Student: You fit the local energy, get a potential V, and rotate the orbitals by −V/Δ. Why that angle?

Lecturer: It assumes |V| ≪ Δ. Take a two-site Hubbard chain with hopping amplitude −t, repulsion U and one electron of each spin. Let Ψ = γ^D Φ, where D counts doubly occupied sites and γ > 0 is fixed. The determinant Φ fills the lowest orbital of each spin in a mean-field Hamiltonian with hopping −t and a staggered field: site energies −h, +h for spin up and +h, −h for spin down. Set tan 2θ = h/t with 0 < 2θ < π/2. The filled orbital is φ_i, the empty one is φ_a = dφ_i/dθ, and the gap is Δ = 2√(t² + h²).

Student: And V?

Lecturer: With O = ∂ln Ψ/∂θ and averages over Ψ², fit E_L ≈ E₀ + V O by least squares. This gives

S V = ⟨δO E_L⟩ = ½ dE/dθ, with δO = O − ⟨O⟩ and S = ⟨δO²⟩.

The last equality uses a real Ψ. O differs between configurations, so S > 0, and V = 0 exactly where E is stationary.

Student: I see no small V there.

Lecturer: Correct, it enters next. The fit says (H − E₀)Ψ ≈ V γ^D Σ_σ c†_aσ c_iσ Φ. We read V as a missing one-body potential and add it, with its Hermitian conjugate, to the mean-field Hamiltonian. Its diagonal elements are not fixed by the fit, since c†_i c_i Φ = Φ and c†_a c_a Φ = 0; I set them to zero. For each spin, in the basis (φ_i, φ_a), the matrix is

[[−Δ/2, V], [V, Δ/2]].

First-order perturbation theory gives δθ = −V/Δ. That is a stochastic reconfiguration step −τV with τ = 1/Δ. Here is your assumption.

Student: Then drop it. It's a two-by-two matrix!

Lecturer: The orbital cos δθ φ_i + sin δθ φ_a has energy −(Δ/2) cos 2δθ + V sin 2δθ. Its minimum gives

δθ = −½ arctan 2x = −x + (4/3)x³ − …, with x = V/Δ and |x| < ½.

The first correction shortens the step by the fraction (4/3)(V/Δ)².

Student: How large is that fraction?

Lecturer: Evaluate V. With c = cos 2θ and s = sin 2θ, the four configurations give

V = γs[2t + t(1 − γ²)c² − Uγc] / [c² + γ²(1 + s²)].

Assume U/t = 8, γ = 0.7 and a starting field h/t = 0.5. Then V/t = −0.587, Δ/t = 2.24 and −V/Δ = 0.262. The cubic term removes 9.2% of the first-order angle; the full arctangent removes 7.9%.

Student: And in the staggered field itself?

Lecturer: At the original hopping, the rotated orbital belongs to the field t tan 2(θ + δθ). The first-order step gives h/t = 1.52, the cubic one 1.37 and the full one 1.39.

Student: So first order converges to the wrong field?

Lecturer: No. Both angles vanish if and only if V = 0, so they share their fixed points. For h > 0 the bracket in V must vanish, which here gives h/t = 2.51. The correction changes the path, and its relative size falls as V² on approach to that point.

The three angles cross zero together at h/t = 2.51, and between h = 0 and that field the first-order rotation is the largest. Each curve gives δθ for a single step as a function of the starting field h/t, with U/t = 8 and γ = 0.7 held fixed.

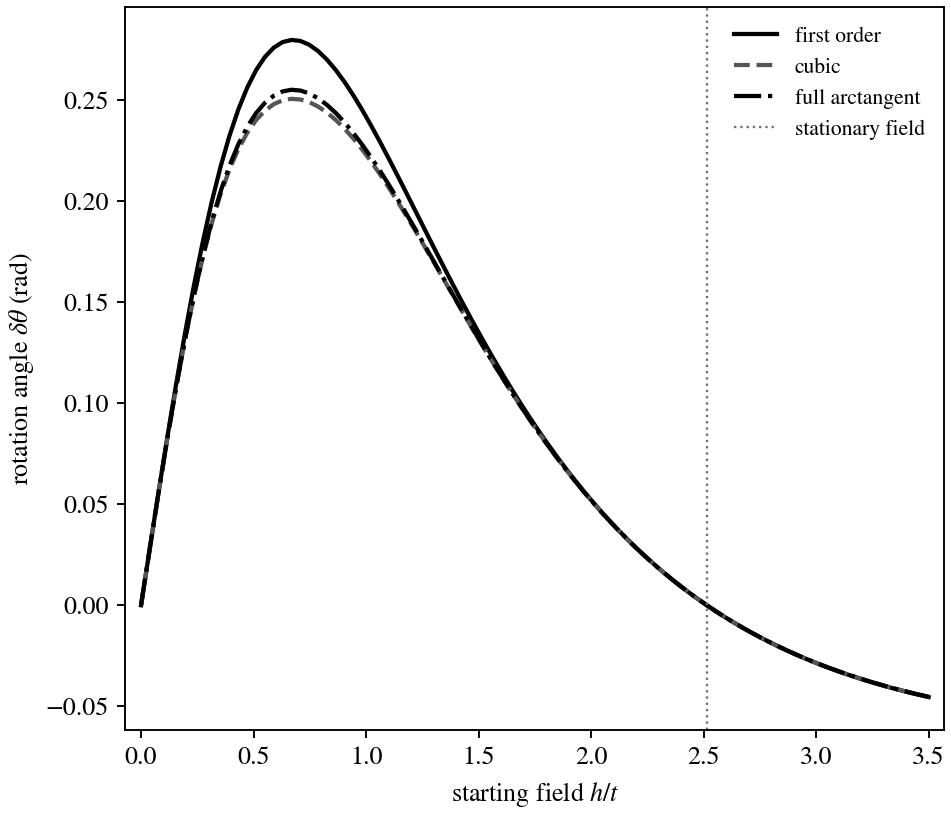

